\section*{Clebsch--Gordan coefficients from a group sum}

\subsection*{Conventions and statement}

Let $G$ be a finite group of order $g$, and let $D^a$, $D^b$, $D^c$ be irreducible representations of $G$ over the complex numbers, of dimensions $d_a$, $d_b$, $d_c$. Each is given as a fixed set of unitary matrices. A star denotes complex conjugation and a dagger the Hermitian conjugate. A group element $R$ acts on an orthonormal basis by $R|a\,i'\rangle=\sum_i|a\,i\rangle D^a_{ii'}(R)$, so the product states $|a\,i,b\,j\rangle$ transform with the unitary matrices
\begin{equation}\label{eq:K}
K_{ij,i'j'}(R)=D^a_{ii'}(R)\,D^b_{jj'}(R).
\end{equation}

A multiplet of type $c$ is a set of $d_c$ orthonormal states
\begin{equation}
|r\,c\,k\rangle=\sum_{ij}|a\,i,b\,j\rangle\langle a\,i,b\,j|r\,c\,k\rangle
\end{equation}
that transform with the given matrices $D^c(R)$. The label $r$ distinguishes mutually orthogonal multiplets of the same type. Collect the Clebsch--Gordan coefficients of multiplet $r$ in the $d_ad_b\times d_c$ matrix $(C_r)_{ij,k}=\langle a\,i,b\,j|r\,c\,k\rangle$. The transformation law and the orthonormality then read
\begin{equation}\label{eq:def}
K(R)\,C_r=C_r\,D^c(R),\qquad C_r^\dagger C_{r'}=\delta_{rr'}\,\mathbf 1 .
\end{equation}
A set $C_1,\dots,C_n$ is called complete if no further multiplet can be added with \eqref{eq:def} kept. A complete set, possibly empty, exists because the product space has finite dimension.

\textbf{Theorem.} For every complete set,
\begin{equation}\label{eq:main}
\sum_{r=1}^{n}\langle a\,i,b\,j|r\,c\,k\rangle\langle a\,i',b\,j'|r\,c\,k'\rangle^*
=\frac{d_c}{g}\sum_{R}D^a_{ii'}(R)\,D^b_{jj'}(R)\,D^c_{kk'}(R)^* .
\end{equation}
The right side is written $M_{\alpha\alpha'}$, with the compound indices $\alpha=(ijk)$ and $\alpha'=(i'j'k')$. It defines a square matrix $M$ of order $d_ad_bd_c$.

\textbf{Corollary 1.} The multiplicity $n$ is the same for all complete sets. In terms of the characters $\chi=\mathrm{tr}\,D$,
\begin{equation}\label{eq:n}
n=\frac1g\sum_R\chi^a(R)\,\chi^b(R)\,\chi^c(R)^* .
\end{equation}

\textbf{Corollary 2.} For each $c$, equation \eqref{eq:main} fixes the coefficients up to the replacement
\begin{equation}\label{eq:U}
C_{r'}\to\sum_r C_r\,U_{rr'},\qquad U\in U(n),
\end{equation}
with one matrix $U$ for all $i$, $j$, $k$. For $n=1$ the freedom is one phase for the whole multiplet. Different types $c$ have independent phases or matrices $U$.

\textbf{Corollary 3.} For $n=1$, choose an index $\alpha_0$ with $M_{\alpha_0\alpha_0}>0$ and make its coefficient real and positive. Then
\begin{equation}\label{eq:col}
\langle a\,i,b\,j|c\,k\rangle=\frac{M_{\alpha\alpha_0}}{\sqrt{M_{\alpha_0\alpha_0}}} .
\end{equation}

\subsection*{First derivation: full reduction and orthogonality}

The method is to expand the product matrices in irreducible ones and then to isolate the term of type $c$.

\emph{Reduction.} By \eqref{eq:def}, the states of the complete set span an invariant subspace $W$. If $\psi$ is orthogonal to $W$ and $\phi$ lies in $W$, unitarity gives
\begin{equation}
\langle\phi|K(R)\psi\rangle=\langle K(R^{-1})\phi|\psi\rangle=0 ,
\end{equation}
so the orthogonal complement of $W$ is invariant too. If the complement is reducible, the same argument splits it into two orthogonal invariant parts. The dimensions fall at each step, so the process ends with a sum of mutually orthogonal irreducible subspaces.

Fix one set of unitary matrices $D^f$ for each class $f$ of equivalent irreducible representations, taking the given $D^c$ for the class of $c$. Equivalent unitary representations are related by a unitary change of basis. Each irreducible subspace therefore has an orthonormal basis that transforms with one of the $D^f$. No subspace in the complement of $W$ is of type $c$, since its basis would extend the complete set. The product space thus has an orthonormal basis $|r\,f\,l\rangle$ whose members with $f=c$ are the given multiplets. In this basis
\begin{equation}\label{eq:block}
\langle r\,f\,l|R|r'f'l'\rangle=\delta_{rr'}\,\delta_{ff'}\,D^f_{ll'}(R),
\qquad
\sum_{rfl}|r\,f\,l\rangle\langle r\,f\,l|=\mathbf 1 .
\end{equation}

\emph{Expansion.} The matrix element $\langle a\,i,b\,j|R|a\,i',b\,j'\rangle$ equals the product \eqref{eq:K}. Insert the closure relation of \eqref{eq:block} on both sides of $R$, and use $\langle r\,f\,l'|a\,i',b\,j'\rangle=\langle a\,i',b\,j'|r\,f\,l'\rangle^*$. The result is
\begin{equation}\label{eq:series}
D^a_{ii'}(R)\,D^b_{jj'}(R)=\sum_{rf}\sum_{ll'}
\langle a\,i,b\,j|r\,f\,l\rangle\,D^f_{ll'}(R)\,\langle a\,i',b\,j'|r\,f\,l'\rangle^* .
\end{equation}
The coefficients in this expansion do not depend on $R$.

\emph{Isolation of one type.} For unitary irreducible representations of a finite group, with one set of matrices for each class, the great orthogonality theorem states
\begin{equation}\label{eq:got}
\sum_R D^f_{ll'}(R)\,D^c_{kk'}(R)^*=\frac{g}{d_c}\,\delta_{fc}\,\delta_{lk}\,\delta_{l'k'} .
\end{equation}
Multiply \eqref{eq:series} by $D^c_{kk'}(R)^*$ and sum over $R$. The three Kronecker symbols remove the sums over $f$, $l$ and $l'$. The sum over $r$ remains, because all multiplets of type $c$ carry the same matrices:
\begin{equation}
\sum_R D^a_{ii'}(R)\,D^b_{jj'}(R)\,D^c_{kk'}(R)^*
=\frac{g}{d_c}\sum_{r=1}^n\langle a\,i,b\,j|r\,c\,k\rangle\langle a\,i',b\,j'|r\,c\,k'\rangle^* .
\end{equation}
Multiplication by $d_c/g$ gives \eqref{eq:main}.

\subsection*{Second derivation: projection on invariants}

The method is to treat all coefficients of a multiplet as one vector, and to write the projector on the space of such vectors in two ways.

\emph{The action on arrays.} Consider the space of all complex $d_ad_b\times d_c$ matrices $X$, with the scalar product
\begin{equation}
(X,Y)=\mathrm{tr}\,X^\dagger Y=\sum_\alpha X_\alpha^*Y_\alpha .
\end{equation}
Define a linear map on this space by $\Gamma(R)X=K(R)\,X\,D^c(R)^\dagger$. Its matrix elements are
\begin{equation}\label{eq:Gamma}
\Gamma_{\alpha\alpha'}(R)=D^a_{ii'}(R)\,D^b_{jj'}(R)\,D^c_{kk'}(R)^* .
\end{equation}
Since $K$ and $D^c$ are representations, $\Gamma(R')\Gamma(R)=\Gamma(R'R)$. Since they are unitary and the trace is cyclic, $\Gamma(R)$ preserves the scalar product. An array is invariant, $\Gamma(R)X=X$ for all $R$, if and only if
\begin{equation}\label{eq:inter}
K(R)\,X=X\,D^c(R)\quad\text{for all }R .
\end{equation}
This is the first condition of \eqref{eq:def}. Call the space of its solutions $\mathcal I$.

\emph{The projector as an average.} Put
\begin{equation}
\Pi=\frac1g\sum_R\Gamma(R).
\end{equation}
For fixed $R'$, the product $R'R$ runs once through the group as $R$ does. Hence $\Gamma(R')\Pi=\Pi$, and $\Pi$ maps every array into $\mathcal I$. On $\mathcal I$ each term of the average is the identity, so $\Pi^2=\Pi$ and the range of $\Pi$ is all of $\mathcal I$. Also $\Gamma(R)^\dagger=\Gamma(R^{-1})$, and the inverses run once through the group, so $\Pi^\dagger=\Pi$. Thus $\Pi$ is the orthogonal projector on $\mathcal I$. By \eqref{eq:Gamma},
\begin{equation}\label{eq:MPi}
M=d_c\,\Pi .
\end{equation}

\emph{Invariants are multiplets.} Let $X$ and $Y$ lie in $\mathcal I$. The Hermitian conjugate of \eqref{eq:inter}, taken at $R^{-1}$, is $X^\dagger K(R)=D^c(R)X^\dagger$. Therefore
\begin{equation}
X^\dagger Y\,D^c(R)=X^\dagger K(R)\,Y=D^c(R)\,X^\dagger Y .
\end{equation}
By Schur's lemma, a matrix that commutes with a representation irreducible over the complex numbers is a multiple of the unit matrix. The trace fixes the multiple:
\begin{equation}\label{eq:schur}
X^\dagger Y=\frac{(X,Y)}{d_c}\,\mathbf 1 .
\end{equation}
An invariant array with $(X,X)=d_c$ thus has orthonormal columns and is a multiplet. Two orthogonal invariant arrays have every column of one orthogonal to every column of the other.

\emph{The projector from a basis.} By \eqref{eq:def}, the arrays $C_r/\sqrt{d_c}$ are orthonormal vectors of $\mathcal I$. If they did not span $\mathcal I$, it would contain an $X$ orthogonal to all of them and scaled to $(X,X)=d_c$. Equation \eqref{eq:schur} would give $C_r^\dagger X=0$ and $X^\dagger X=\mathbf 1$, so $X$ would extend the complete set. They are therefore an orthonormal basis of $\mathcal I$, and the projector is
\begin{equation}
\Pi_{\alpha\alpha'}=\frac1{d_c}\sum_{r=1}^n(C_r)_\alpha\,(C_r)_{\alpha'}^* .
\end{equation}
Comparison with \eqref{eq:MPi} gives \eqref{eq:main}.

\subsection*{Proof of the corollaries}

Let $A$ be the matrix with $n$ columns and entries $A_{\alpha r}=(C_r)_\alpha$. The theorem and \eqref{eq:def} give
\begin{equation}
AA^\dagger=M,\qquad A^\dagger A=d_c\,\mathbf 1 .
\end{equation}
Hence $\mathrm{tr}\,M=n\,d_c$. The trace of the group sum is $(d_c/g)\sum_R\chi^a\chi^b\chi^{c*}$, which proves \eqref{eq:n}.

Let $B$ be any matrix with $n$ columns and $BB^\dagger=M$. The Hermitian matrix $Q=\mathbf 1-AA^\dagger/d_c$ obeys $QA=0$, so $(QB)(QB)^\dagger=QMQ=0$ and $QB=0$. This means
\begin{equation}
B=AU,\qquad U=\frac{A^\dagger B}{d_c},\qquad UU^\dagger=\frac{A^\dagger MA}{d_c^2}=\mathbf 1 .
\end{equation}
Conversely, for any unitary $U$ the replacement \eqref{eq:U} preserves both conditions \eqref{eq:def} and the product $AA^\dagger$. This proves Corollary 2, and shows that every solution of \eqref{eq:main} with $n$ columns is a complete set.

For $n=1$ the theorem reads $M_{\alpha\alpha_0}=A_\alpha A_{\alpha_0}^*$. A positive diagonal element exists because $\mathrm{tr}\,M=d_c$. The choice $A_{\alpha_0}=\sqrt{M_{\alpha_0\alpha_0}}$ gives \eqref{eq:col}.

For $n>1$ the right side of \eqref{eq:col} is the vector $Ay$, where $y_r=A_{\alpha_0r}^*/\sqrt{M_{\alpha_0\alpha_0}}$ is a unit vector. Taking $y$ as the first column of $U$ shows that $Ay$ is a multiplet. The difference $M-(Ay)(Ay)^\dagger$ is the sum over the other $n-1$ multiplets, so repeating the step yields a complete set.

\subsection*{What each route assumes}

Both routes assume a finite group, unitary matrices on orthonormal bases, and a $D^c$ that is irreducible over the complex numbers. Both require the multiplets to transform with the same matrices $D^c$ that stand in the group sum. Neither uses the irreducibility of $D^a$ or $D^b$, so the theorem holds for any two finite-dimensional unitary factors.

The first route uses the reduction of the whole product space, the unitary equivalence of equivalent unitary representations, and the orthogonality theorem \eqref{eq:got} between $D^c$ and every type in the product. Its factor $d_c/g$ comes from the normalisation in \eqref{eq:got}. It also supplies the inverse relation \eqref{eq:series}, which rebuilds the product matrices from the coefficients.

The second route uses the rearrangement of a group sum and Schur's lemma for $D^c$. It makes no reference to the other types in the product. Its factor $1/g$ comes from the average, and its factor $d_c$ from the squared norm of a multiplet. The orthogonality theorem is a consequence of this route. Take $D^b$ to be the identity representation and $D^a=D^f$. For $f=c$ the unit matrix is a complete set, for inequivalent $f$ the complete set is empty, and \eqref{eq:main} becomes \eqref{eq:got}.

A finite double group meets the premises of both routes, with $g$ its full order. Its rotation by $2\pi$ is represented by $+\mathbf 1$ or $-\mathbf 1$ in each irreducible representation. If the three signs for $a$, $b$, $c$ multiply to $-1$, the terms of \eqref{eq:main} cancel in pairs and $n=0$. If they multiply to $+1$, the two terms of each pair are equal.

\subsection*{The product $T_1\times T_2$ in $O$}

Take the axes along the cube edges of the octahedral rotation group $O$, of order $g=24$. The $T_1$ basis transforms as $(x,y,z)$ and the $T_2$ basis $(\xi,\eta,\zeta)$ as $(yz,zx,xy)$; both are numbered $1,2,3$. The $E$ basis $(u,v)$ transforms as the combinations of $(x^2,y^2,z^2)$ with the coefficient vectors $w_u=(-1,-1,2)/\sqrt6$ and $w_v=(1,-1,0)/\sqrt2$. With $\epsilon_{ijk}$ the Levi-Civita symbol, the product is $A_2+E+T_1+T_2$, and
\begin{equation}\label{eq:table}
\begin{aligned}
\langle T_1i,T_2j|A_2\rangle&=\delta_{ij}/\sqrt3,\\
\langle T_1i,T_2j|T_1k\rangle&=|\epsilon_{ijk}|/\sqrt2,\\
\langle T_1i,T_2j|T_2k\rangle&=\epsilon_{ijk}/\sqrt2,\\
|E\,u\rangle&=\bigl(|y,\eta\rangle-|x,\xi\rangle\bigr)/\sqrt2,\\
|E\,v\rangle&=\bigl(2|z,\zeta\rangle-|x,\xi\rangle-|y,\eta\rangle\bigr)/\sqrt6 .
\end{aligned}
\end{equation}

To prove this, write each rotation as a permutation $\pi$ of the axes, of sign $s$, followed by sign changes $\sigma_i=\pm1$ with $\sigma_1\sigma_2\sigma_3=s$. There are six permutations, each with four choices of signs. With $P_{ii'}=\delta_{i,\pi(i')}$,
\begin{equation}
D^{T_1}_{ii'}=\sigma_iP_{ii'},\qquad D^{T_2}=s\,D^{T_1},\qquad D^{A_2}=s,\qquad D^E_{kk'}=w_k^{\mathsf T}Pw_{k'} .
\end{equation}
Each $\sigma_i$ sums to zero over the four choices, and the product of two different signs is $s$ times the third. Hence
\begin{equation}
\sum_\sigma\sigma_i\sigma_j=4\,\delta_{ij},\qquad \sum_\sigma\sigma_i\sigma_j\sigma_k=4s\,|\epsilon_{ijk}| .
\end{equation}

For $c=T_1$ or $T_2$ the second sum requires distinct $i,j,k$. One permutation carries a distinct triple $(i'j'k')$ into $(ijk)$, and its sign is $\epsilon_{ijk}\epsilon_{i'j'k'}$. The total power of $s$ is two for $T_1$ and three for $T_2$, and $4d_c/g=1/2$, so
\begin{equation}
M^{T_1}_{\alpha\alpha'}=\tfrac12|\epsilon_{ijk}|\,|\epsilon_{i'j'k'}|,\qquad
M^{T_2}_{\alpha\alpha'}=\tfrac12\,\epsilon_{ijk}\,\epsilon_{i'j'k'} .
\end{equation}
Both traces equal 3, so $n=1$, and \eqref{eq:col} with $\alpha_0=(1,2,3)$ gives the two triplets in \eqref{eq:table}.

For $c=A_1$, $A_2$ or $E$ the matrix $D^c$ is a function of $\pi$, and the first sign sum gives
\begin{equation}
M^c_{\alpha\alpha'}=\frac{d_c}{6}\,\delta_{ij}\,\delta_{i'j'}\sum_{\pi:\,\pi(i')=i}s\,D^c_{kk'}(\pi).
\end{equation}
The two permutations in this sum have opposite signs. They cancel for $A_1$, and for $A_2$ they give $\delta_{ij}\delta_{i'j'}/3$. For $E$ choose $\alpha_0=(3,3,v)$. The exchange of $x$ and $y$ reverses both $s$ and $w_v$, so the two terms are equal and
\begin{equation}
M^E_{\alpha\alpha_0}=\tfrac23\,\delta_{ij}\,w_k^{\mathsf T}P_i\,w_v ,
\end{equation}
where $P_i$ is the cyclic permutation that takes axis 3 to axis $i$. For $k=(u,v)$ the scalar products are $(-\sqrt3/2,-1/2)$, $(\sqrt3/2,-1/2)$ and $(0,1)$ at $i=1,2,3$. Division by $\sqrt{2/3}$ gives the doublet in \eqref{eq:table}. The four multiplets fill the nine dimensions of the product.

Multiplicity two arises in the subgroup of the 12 rotations with $s=1$. There $D^{T_1}$ and $D^{T_2}$ coincide, and they stay irreducible because their squared characters sum to 12. With this representation as $c$, the sum over the three even permutations gives $M=M^{T_1}+M^{T_2}$, so $n=2$. Any $U(2)$ mixture of the two triplets in \eqref{eq:table} is a complete set for the subgroup.

\subsection*{Ligand-field states of Co$^{2+}$ in MgO}

Model the ion as seven $d$ electrons, without spin--orbit coupling, on an undistorted cation site of the rock-salt lattice (structure as compiled by Miglio, 2020). All its states are even under inversion, so they are classified by $O$, and the orbitals form the sets $t_2$ and $e$.

\emph{The quartet of $t_2^3e^4$.} The filled $e$ shell is invariant, and three $t_2$ electrons with parallel spins need an antisymmetric orbital function. The antisymmetric functions of the first two are $\sum_{lm}\epsilon_{ilm}|l\rangle|m\rangle/\sqrt2$. They transform as $T_1$, because the two factors $s$ cancel and a vector product rotates as a vector. Coupling the third electron with the $A_2$ coefficients of \eqref{eq:table} gives
\begin{equation}
|A_2\rangle=\frac1{\sqrt6}\sum_{lmi}\epsilon_{lmi}\,|l\rangle|m\rangle|i\rangle ,
\end{equation}
the normalised determinant of $\xi$, $\eta$, $\zeta$. It spans the antisymmetric functions of three electrons in three orbitals. The other eight coupled states are orthogonal to it and vanish on antisymmetrisation. The configuration therefore has one quartet term, ${}^4A_2$.

\emph{Shear of a $T_1$ term.} Let the tensor strain components $(q_1,q_2,q_3)=(q_{yz},q_{zx},q_{xy})$ add the energy $\sum_jq_jV_j$, with Hermitian operators $V_j$ that transform as $T_2$. The states $V_j|T_1i\rangle$ transform with $K$, so the array $X_{ij,k}=\langle T_1k|V_j|T_1i\rangle^*$ obeys \eqref{eq:inter} with $c=T_1$. Since $n=1$,
\begin{equation}
\langle T_1k|V_j|T_1i\rangle=\kappa\,|\epsilon_{ijk}| ,
\end{equation}
with one constant $\kappa$, which is real by Hermiticity.

Take the local strain equal to the bulk strain. A uniaxial stress $\tau$ along $[111]$ has shear components $\tau/3$ and gives $q_j=q=\tau/(6C_{44})$. Its three equal normal strains transform as $A_1$ and shift the term as a whole. To first order the shear shifts the levels by $2\kappa q$, $-\kappa q$ and $-\kappa q$, so the orbital singlet and doublet are separated by
\begin{equation}
\Delta=3|\kappa q|=\frac{|\kappa\tau|}{2C_{44}} .
\end{equation}
With the compiled value $C_{44}$ = 157 GPa for MgO (R\aa sander, 2015), a stress of 0.1 GPa and an assumed coupling $\kappa$ = 1 eV, the splitting in this model is 0.318 meV.

The first-order splitting of the $T_1$ term by shear is plotted against the stress $\tau$ for $C_{44}$ = 157 GPa and the assumed $\kappa$ = 1 eV, with the common shift from the normal strains left out. The orbital singlet moves twice as far as the doublet and in the opposite direction, so the centre of gravity stays fixed; their separation at the marked stress is $\Delta$ = 0.318 meV. The Clebsch--Gordan coefficients alone fix this ratio of the slopes, while $\kappa/C_{44}$ sets the scale.

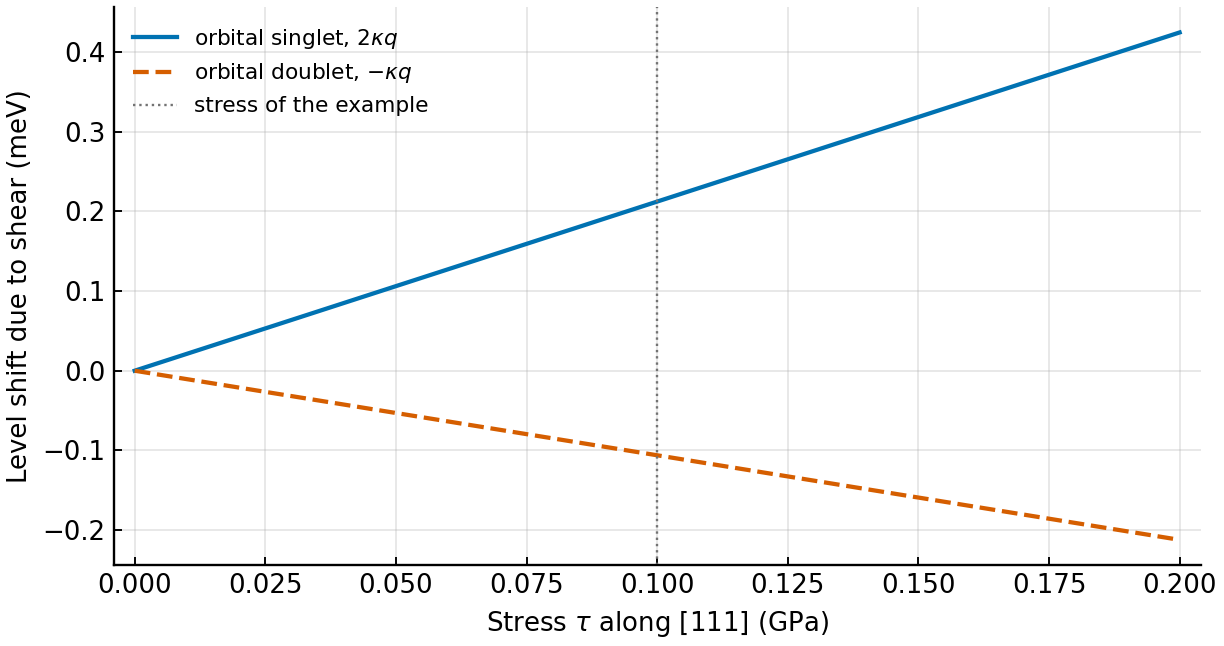

